\section{Profiles of a trapped Fermi gas in position and momentum space}

\subsection{The semiclassical distribution}

Consider $N$ identical non-interacting fermions of mass $m$, all in one internal state, in equilibrium at temperature $T$ and chemical potential $\mu$ in the potential
\begin{equation}
V(\mathbf r)=\frac m2\sum_{i=x,y,z}\omega_i^2x_i^2,\qquad \bar\omega\equiv(\omega_x\omega_y\omega_z)^{1/3}.
\end{equation}
Energies are measured from the bottom of the trap, and the Fermi energy $E_F=k_BT_F$ is the value of $\mu$ at $T=0$. We take $E_F\gg\hbar\omega_i$ for each axis and adopt the semiclassical, or local-density, approximation: phase space holds one state per volume $(2\pi\hbar)^3$, and the state at $(\mathbf r,\mathbf p)$ is occupied with probability
\begin{equation}\label{eq:f}
f(\mathbf r,\mathbf p)=\frac{1}{e^{(\varepsilon-\mu)/k_BT}+1},\qquad \varepsilon=\frac{p^2}{2m}+V(\mathbf r).
\end{equation}
Each volume element is then a uniform gas with chemical potential $\mu-V(\mathbf r)$. The results below hold under these premises.

We express integrals of $f$ through the functions
\begin{equation}\label{eq:F}
F_s(\eta)=\frac1{\Gamma(s)}\int_0^\infty\frac{u^{s-1}\,du}{e^{u-\eta}+1}=-\mathrm{Li}_s(-e^{\eta}),
\end{equation}
where $\mathrm{Li}_s$ is the polylogarithm. For $\eta\gg1$ the Sommerfeld expansion gives
\begin{equation}\label{eq:somm}
F_s(\eta)=\frac{\eta^s}{\Gamma(s+1)}\left[1+\frac{\pi^2s(s-1)}{6\eta^2}+O(\eta^{-4})\right].
\end{equation}

The scaled coordinates $q_i=m\omega_ix_i$ remove the anisotropy from the energy:
\begin{equation}\label{eq:q}
\varepsilon=\frac{p^2+q^2}{2m},\qquad d^3r=\frac{d^3q}{(m\bar\omega)^3}.
\end{equation}
The states below an energy $\varepsilon$ fill a six-dimensional ball of radius $\sqrt{2m\varepsilon}$ and volume $\pi^3(2m\varepsilon)^3/6$. Division by $(2\pi\hbar m\bar\omega)^3$ gives their number, $\varepsilon^3/6(\hbar\bar\omega)^3$, so the density of states is $\varepsilon^2/2(\hbar\bar\omega)^3$. With $\eta=\mu/k_BT$, the particle number and the total energy are
\begin{equation}\label{eq:NE}
N=\left(\frac{k_BT}{\hbar\bar\omega}\right)^3F_3(\eta),\qquad E=3Nk_BT\,\frac{F_4(\eta)}{F_3(\eta)}.
\end{equation}
At $T=0$ these reduce to
\begin{equation}\label{eq:EF}
E_F=\hbar\bar\omega\,(6N)^{1/3},\qquad E=E_0\equiv\tfrac34NE_F.
\end{equation}
Since $f$ depends on the six components of $\mathbf q$ and $\mathbf p$ through the sum of their squares, each component carries one sixth of the energy. The root-mean-square velocity $v$ along an axis is therefore the same for all three axes, and it fixes the spatial widths:
\begin{equation}\label{eq:v}
v^2\equiv\frac{\langle p_i^2\rangle}{m^2}=\omega_i^2\langle x_i^2\rangle=\frac{E}{3Nm}.
\end{equation}

\subsection{Position space}

The density is the integral of $f$ over momentum. The substitution $u=p^2/2mk_BT$ turns $d^3p$ into $2\pi(2mk_BT)^{3/2}u^{1/2}du$, and Eq.~\eqref{eq:F} with $\Gamma(3/2)=\sqrt\pi/2$ gives
\begin{equation}\label{eq:n}
n(\mathbf r)=\int\frac{d^3p}{(2\pi\hbar)^3}\,f=-\frac1{\lambda^3}\,\mathrm{Li}_{3/2}\!\left(-e^{[\mu-V(\mathbf r)]/k_BT}\right),\qquad \lambda=\sqrt{\frac{2\pi\hbar^2}{mk_BT}}.
\end{equation}
At $T=0$ the occupied momenta at $\mathbf r$ fill a sphere of radius $\sqrt{2m[E_F-V(\mathbf r)]}$. Define $p_F=\sqrt{2mE_F}$, the radii $R_i=p_F/m\omega_i$ and $\rho^2=\sum_ix_i^2/R_i^2$, so that $V=E_F\rho^2$. The density vanishes for $\rho>1$, and inside this ellipsoid
\begin{equation}\label{eq:n0}
n(\mathbf r)=n_0\,(1-\rho^2)^{3/2},\qquad n_0=\frac{p_F^3}{6\pi^2\hbar^3}=\frac{8N}{\pi^2R_xR_yR_z}.
\end{equation}
The second form of the central density $n_0$ follows from $p_F^6=48N(m\hbar\bar\omega)^3$, which is Eq.~\eqref{eq:EF} rewritten. The same relation gives
\begin{equation}\label{eq:R}
R_i=\frac{\bar\omega}{\omega_i}\,a\,(48N)^{1/6},\qquad a=\sqrt{\frac{\hbar}{m\bar\omega}}.
\end{equation}
The integrals of $\rho^2(1-\rho^2)^{3/2}$ and $\rho^4(1-\rho^2)^{3/2}$ from 0 to 1 are $\pi/32$ and $3\pi/256$. Hence $\langle\rho^2\rangle=3/8$ and $\langle x_i^2\rangle=R_i^2/8$, and Eq.~\eqref{eq:v} gives $v=p_F/(\sqrt8\,m)$. In an isotropic trap the three radii equal $R=a(48N)^{1/6}$, and
\begin{equation}
n(r)=\frac{8N}{\pi^2R^3}\left(1-\frac{r^2}{R^2}\right)^{3/2},\qquad \langle r^2\rangle=\tfrac38R^2.
\end{equation}

\subsection{Momentum space}

Let $\tilde n(\mathbf p)\,d^3p$ be the number of particles in $d^3p$. By Eq.~\eqref{eq:q} the integral of $f$ over position is the integral just done, with $\mathbf q$ and $\mathbf p$ exchanged and an extra factor $(m\bar\omega)^{-3}$:
\begin{equation}\label{eq:np}
\tilde n(\mathbf p)=\int\frac{d^3r}{(2\pi\hbar)^3}\,f=-\frac1{(m\bar\omega\lambda)^3}\,\mathrm{Li}_{3/2}\!\left(-e^{(\mu-p^2/2m)/k_BT}\right).
\end{equation}
At $T=0$ it vanishes for $p>p_F$, and for $p\le p_F$
\begin{equation}
\tilde n(\mathbf p)=\frac{8N}{\pi^2p_F^3}\left(1-\frac{p^2}{p_F^2}\right)^{3/2}.
\end{equation}
The momentum profile thus has the same form as the spatial one. It is isotropic whatever the ratios of the trap frequencies, because these enter Eqs.~\eqref{eq:NE} and \eqref{eq:np} through the single combination $\bar\omega$.

\subsection{Free expansion}

Let the trap be switched off suddenly at $t=0$, with no force acting afterwards. Each particle keeps its momentum, so the distribution at time $t$ is $f(\mathbf r-\mathbf pt/m,\mathbf p)$. Completing the square in the energy, axis by axis, gives
\begin{equation}
\frac{p_i^2}{2m}+\frac{m\omega_i^2}{2}\left(x_i-\frac{p_it}{m}\right)^2=\frac{b_i^2}{2m}\left(p_i-\frac{m\omega_i^2t\,x_i}{b_i^2}\right)^2+\frac{m\omega_i^2}{2}\,\frac{x_i^2}{b_i^2},
\end{equation}
where $b_i=\sqrt{1+\omega_i^2t^2}$. In the variables $p_i'=b_i(p_i-m\omega_i^2tx_i/b_i^2)$ the momentum integral is that of Eq.~\eqref{eq:n}, taken at the point $x_i/b_i$ and multiplied by the Jacobian $1/b_xb_yb_z$:
\begin{equation}
n(\mathbf r,t)=\frac1{b_xb_yb_z}\,n\!\left(\frac x{b_x},\frac y{b_y},\frac z{b_z}\right).
\end{equation}
At any temperature, free flight stretches axis $i$ of the profile by $b_i$. The root-mean-square widths $\sigma_i=\langle x_i^2\rangle^{1/2}$ are therefore
\begin{equation}\label{eq:sigma}
\sigma_i(t)=\frac{v\,b_i}{\omega_i}=v\sqrt{\omega_i^{-2}+t^2}.
\end{equation}
For a trap with $\omega_x=\omega_y=\omega_\perp>\omega_z$, the aspect ratio $A=\sigma_z/\sigma_\perp$ obeys
\begin{equation}\label{eq:A}
A^2(t)=1+\frac{\omega_z^{-2}-\omega_\perp^{-2}}{\omega_\perp^{-2}+t^2}.
\end{equation}
It falls monotonically from $\omega_\perp/\omega_z$ towards 1 and is independent of $N$ and $T$.

\subsection{Problem: response of a chromium-53 cloud}

An atom of $^{53}$Cr contains 24 electrons and 53 nucleons, an odd number of fermions, and is itself a fermion. Model a cloud of these atoms, of mass $m=52.94$ amu, as an ideal gas in one internal state at $T=0$. Assume $N=100000$ atoms and trap frequencies $\omega_\perp/2\pi=200$ Hz and $\omega_z/2\pi=25$ Hz. The cloud is examined in the trap and after a flight of $t=20$ ms.

Predict the sign and size of the change in $n_0$, in $v$ and in the widths, first by reasoning and then by calculation, when
\begin{enumerate}
\item[(a)] the number of atoms is doubled;
\item[(b)] $\omega_z$ is doubled;
\item[(c)] $\omega_\perp$ is doubled and $\omega_z$ is divided by four;
\item[(d)] the atoms are shared equally between two internal states that feel the same potential;
\item[(e)] the temperature is raised to $T=0.2\,T_F$.
\end{enumerate}
Each change starts from the reference cloud, with the other conditions fixed, and the gas is in equilibrium before release.

\subsection{Solution}

\paragraph{Reference cloud.} The mean frequency is $\bar\omega/2\pi=100$ Hz, and Eq.~\eqref{eq:EF} gives $T_F=405$ nK. The oscillator length is $a=1.38\ \mu$m, and the radii \eqref{eq:R} are $R_\perp=8.97\ \mu$m and $R_z=71.8\ \mu$m. The ratio of $E_F$ to the largest $\hbar\omega_i$ is 42.2. Its lowest value among the five changes is 21.1, in case (c), so the premise $E_F\gg\hbar\omega_i$ is met in each case. For the changes at $T=0$, Eqs.~\eqref{eq:EF}, \eqref{eq:v} and \eqref{eq:n0} give the scaling laws
\begin{equation}\label{eq:scale}
v\propto(N\omega_\perp^2\omega_z)^{1/6},\qquad n_0\propto(N\omega_\perp^2\omega_z)^{1/2}.
\end{equation}

\paragraph{(a) Twice as many atoms.} \emph{Reasoning.} The added atoms must occupy states above the old Fermi energy. The occupied six-dimensional ball doubles its volume, so its radius grows by $2^{1/6}$, and so do $v$ and all widths, before and after the flight. Twice as many atoms then occupy a spatial volume larger by $2^{1/2}$, which raises the central density by $2^{1/2}$.

\emph{Calculation.} The Fermi temperature becomes 510 nK. The velocity rises from 3.99 to 4.47 mm/s, a gain of 12.2\% that the widths share. The central density rises by 41.4\%.

\paragraph{(b) A stiffer axial confinement.} \emph{Reasoning.} Doubling $\omega_z$ halves the number of states below a given energy, so $E_F$ must rise as it did in (a). The velocity and the radial width grow by $2^{1/6}$, although the radial potential is unchanged, and $n_0$ grows by $2^{1/2}$. The axial width in the trap, $v/\omega_z$, shrinks by the factor $2^{-5/6}$. After release two effects compete, since the cloud starts shorter but expands faster. Equations~\eqref{eq:sigma} and \eqref{eq:scale} give
\begin{equation}
\frac{\partial\ln\sigma_z(t)}{\partial\ln\omega_z}=\frac16-\frac1{1+\omega_z^2t^2},
\end{equation}
which is positive for $\omega_zt>\sqrt5$. The reference cloud has $\omega_zt=3.14$, above this threshold, and the product increases with $\omega_z$. The released cloud must therefore become longer, by a factor below $2^{1/6}$.

\emph{Calculation.} With a prime marking the changed cloud,
\begin{equation}
\frac{\sigma_z'(t)}{\sigma_z(t)}=2^{1/6}\sqrt{\frac{\frac14+\omega_z^2t^2}{1+\omega_z^2t^2}},
\end{equation}
where $\omega_z$ is the reference frequency. In the trap the axial width falls from 25.4 to $14.2\ \mu$m, whereas after the flight it rises from 83.7 to $90.6\ \mu$m. The ratio passes through 1, and the effect changes sign, at
\begin{equation}
t_*=\frac1{\omega_z}\sqrt{\frac{1-2^{-5/3}}{2^{1/3}-1}}=10.3\ \mathrm{ms}.
\end{equation}

The axial curve in the figure crosses 1 at $t_*$, as the faster expansion makes up for the shorter start, while the radial curve stays at $2^{1/6}$ throughout. Both show the width ratio $\sigma_i'(t)/\sigma_i(t)$ against the time of flight when $\omega_z/2\pi$ is doubled from 25 Hz, at $T=0$ with $N$ and $\omega_\perp$ fixed. The axial ratio starts at $2^{-5/6}$, reaches 1.083 at $t=20$ ms and approaches the radial one from below at long times, when the velocity alone sets the widths.

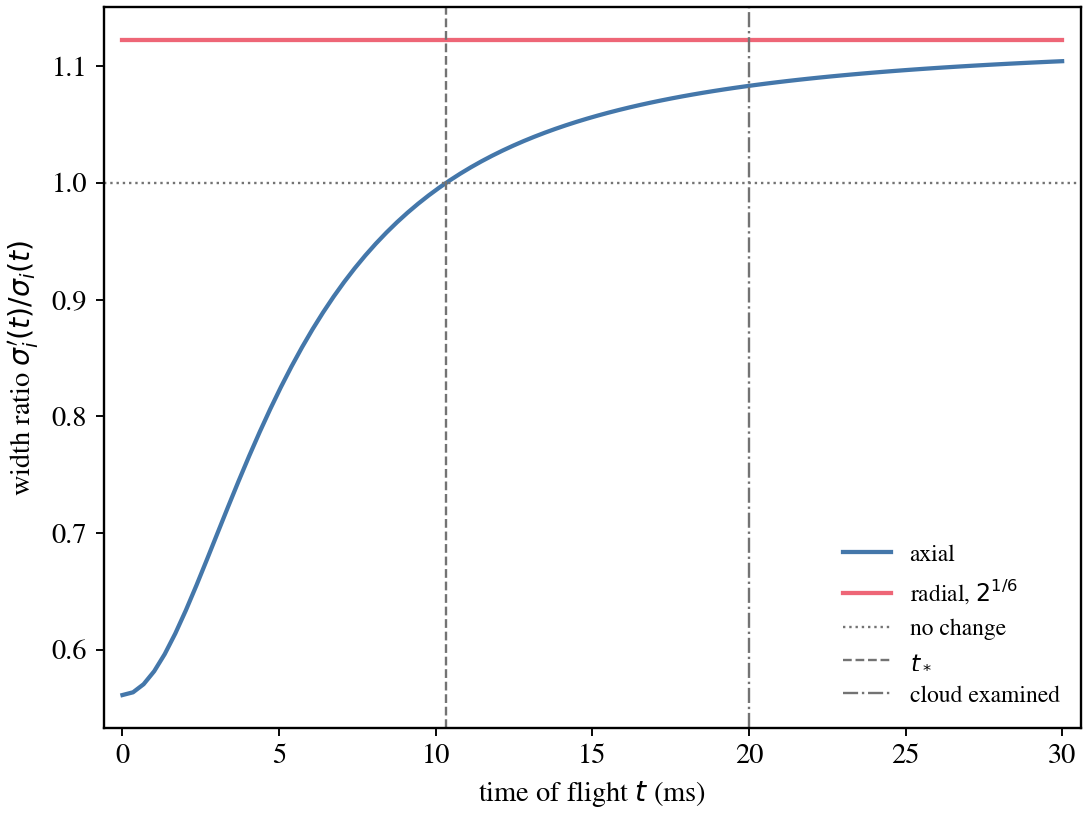

\paragraph{(c) A more elongated trap.} \emph{Reasoning.} The product $\omega_\perp^2\omega_z$ is unchanged, and with it $E_F$, $n_0$ and the whole momentum distribution. In the trap the radial width halves and the axial width grows fourfold. By Eq.~\eqref{eq:sigma}, the flight adds the same $v^2t^2$ to each squared width as before, which dilutes both changes. Radially $\omega_\perp t=25.1$ is large, so the width should fall by the small fraction $3/(8\omega_\perp^2t^2)$, or 0.0594\%. Axially it should grow by a factor between 1 and 4.

\emph{Calculation.} In terms of the reference frequencies,
\begin{equation}
\frac{\sigma_\perp'(t)}{\sigma_\perp(t)}=\sqrt{\frac{\frac14+\omega_\perp^2t^2}{1+\omega_\perp^2t^2}},\qquad
\frac{\sigma_z'(t)}{\sigma_z(t)}=\sqrt{\frac{16+\omega_z^2t^2}{1+\omega_z^2t^2}}.
\end{equation}
The radial width falls by 0.0593\% and the axial width grows by 54.3\%. The aspect ratio after the flight rises from 1.05 to 1.62, although the two clouds have the same isotropic momentum distribution.

\paragraph{(d) Two internal states.} \emph{Reasoning.} Each phase-space cell can now hold two atoms, and the cloud consists of two superposed Fermi gases of $N/2$ atoms. The velocity and all widths shrink by the factor $2^{-1/6}$. Each component has $2^{-1/2}$ times the former central density, so the total central density rises by $2^{1/2}$.

\emph{Calculation.} With $N/2$ in Eq.~\eqref{eq:EF}, the Fermi temperature is 321 nK. The velocity and the widths fall by 10.9\%, and the total central density rises from 14.0 to $19.8\ \mu\mathrm m^{-3}$, the value found in (a).

\paragraph{(e) Heating.} \emph{Reasoning.} The state at $T=0$ has the lowest energy for the given $N$, so heating raises $E$. By Eqs.~\eqref{eq:v} and \eqref{eq:sigma}, $v$ and all widths grow by the common factor $\sqrt{E/E_0}$. With $\tau=T/T_F$, Eqs.~\eqref{eq:NE}, \eqref{eq:EF}, \eqref{eq:n} and \eqref{eq:n0} give
\begin{equation}\label{eq:heat}
6\tau^3F_3(\eta)=1,\qquad \frac E{E_0}=24\tau^4F_4(\eta),\qquad \frac{n_0'}{n_0}=\Gamma(\tfrac52)\,\tau^{3/2}F_{3/2}(\eta).
\end{equation}
To estimate the size, insert Eq.~\eqref{eq:somm} with $\eta=\mu/(\tau E_F)$ and keep terms through $\tau^2$. The first relation gives $\mu/E_F\simeq1-\pi^2\tau^2/3$. The second becomes $(\mu/E_F)^4(1+2\pi^2\tau^2)$ and the third $(\mu/E_F)^{3/2}(1+\pi^2\tau^2/8)$, so that
\begin{equation}\label{eq:low}
\frac{v'}{v}\simeq1+\frac{\pi^2}{3}\tau^2,\qquad \frac{n_0'}{n_0}\simeq1-\frac{3\pi^2}{8}\tau^2.
\end{equation}
At the centre the drop of $\mu$ outweighs the gain from the thermal smearing of the Fermi edge, and the density falls. For $\tau=0.2$ the prediction is a gain of 13.2\% in the widths and a loss of 14.8\% in $n_0$.

\emph{Calculation.} At $T=81.0$ nK, numerical solution of the first relation in Eq.~\eqref{eq:heat} gives $\eta=4.35$, or $\mu=0.869\,E_F$. The other two give a gain of 11.3\% in the widths and a loss of 13.4\% in the central density. Both changes have the predicted sign and are smaller than the estimates from Eq.~\eqref{eq:low}.

\paragraph{Comparison.} The table lists the reference values of the model cloud and the factor by which each change multiplies them.

\begin{center}
\begin{tabular}{lcccccc}
\hline
Quantity & Reference & (a) & (b) & (c) & (d) & (e)\\
\hline
$n_0$ & $14.0\ \mu\mathrm m^{-3}$ & 1.414 & 1.414 & 1.000 & 1.414 & 0.866\\
$v$ & 3.99 mm/s & 1.122 & 1.122 & 1.000 & 0.891 & 1.113\\
$\sigma_\perp(0)$ & $3.17\ \mu$m & 1.122 & 1.122 & 0.500 & 0.891 & 1.113\\
$\sigma_z(0)$ & $25.4\ \mu$m & 1.122 & 0.561 & 4.000 & 0.891 & 1.113\\
$\sigma_\perp(t)$ & $79.8\ \mu$m & 1.122 & 1.122 & 0.999 & 0.891 & 1.113\\
$\sigma_z(t)$ & $83.7\ \mu$m & 1.122 & 1.083 & 1.543 & 0.891 & 1.113\\
$A(t)$ & 1.05 & 1.000 & 0.965 & 1.544 & 1.000 & 1.000\\
\hline
\end{tabular}
\end{center}

In accordance with Eq.~\eqref{eq:A}, the aspect ratio responds to the changes of the trap, (b) and (c), and is unaffected by the other three. These three are distinguished by the combination $n_0/v^3$. At $T=0$, with $g$ equally populated internal states, Eq.~\eqref{eq:n0} and $p_F=\sqrt8\,mv$ give
\begin{equation}
\frac{n_0}{v^3}=g\,\frac{8\sqrt2}{3\pi^2}\left(\frac m\hbar\right)^3,
\end{equation}
independent of $N$ and of the trap frequencies. This ratio is unchanged in (a), (b) and (c) and doubles in (d), while the heating in (e) lowers it to 0.628 times its reference value.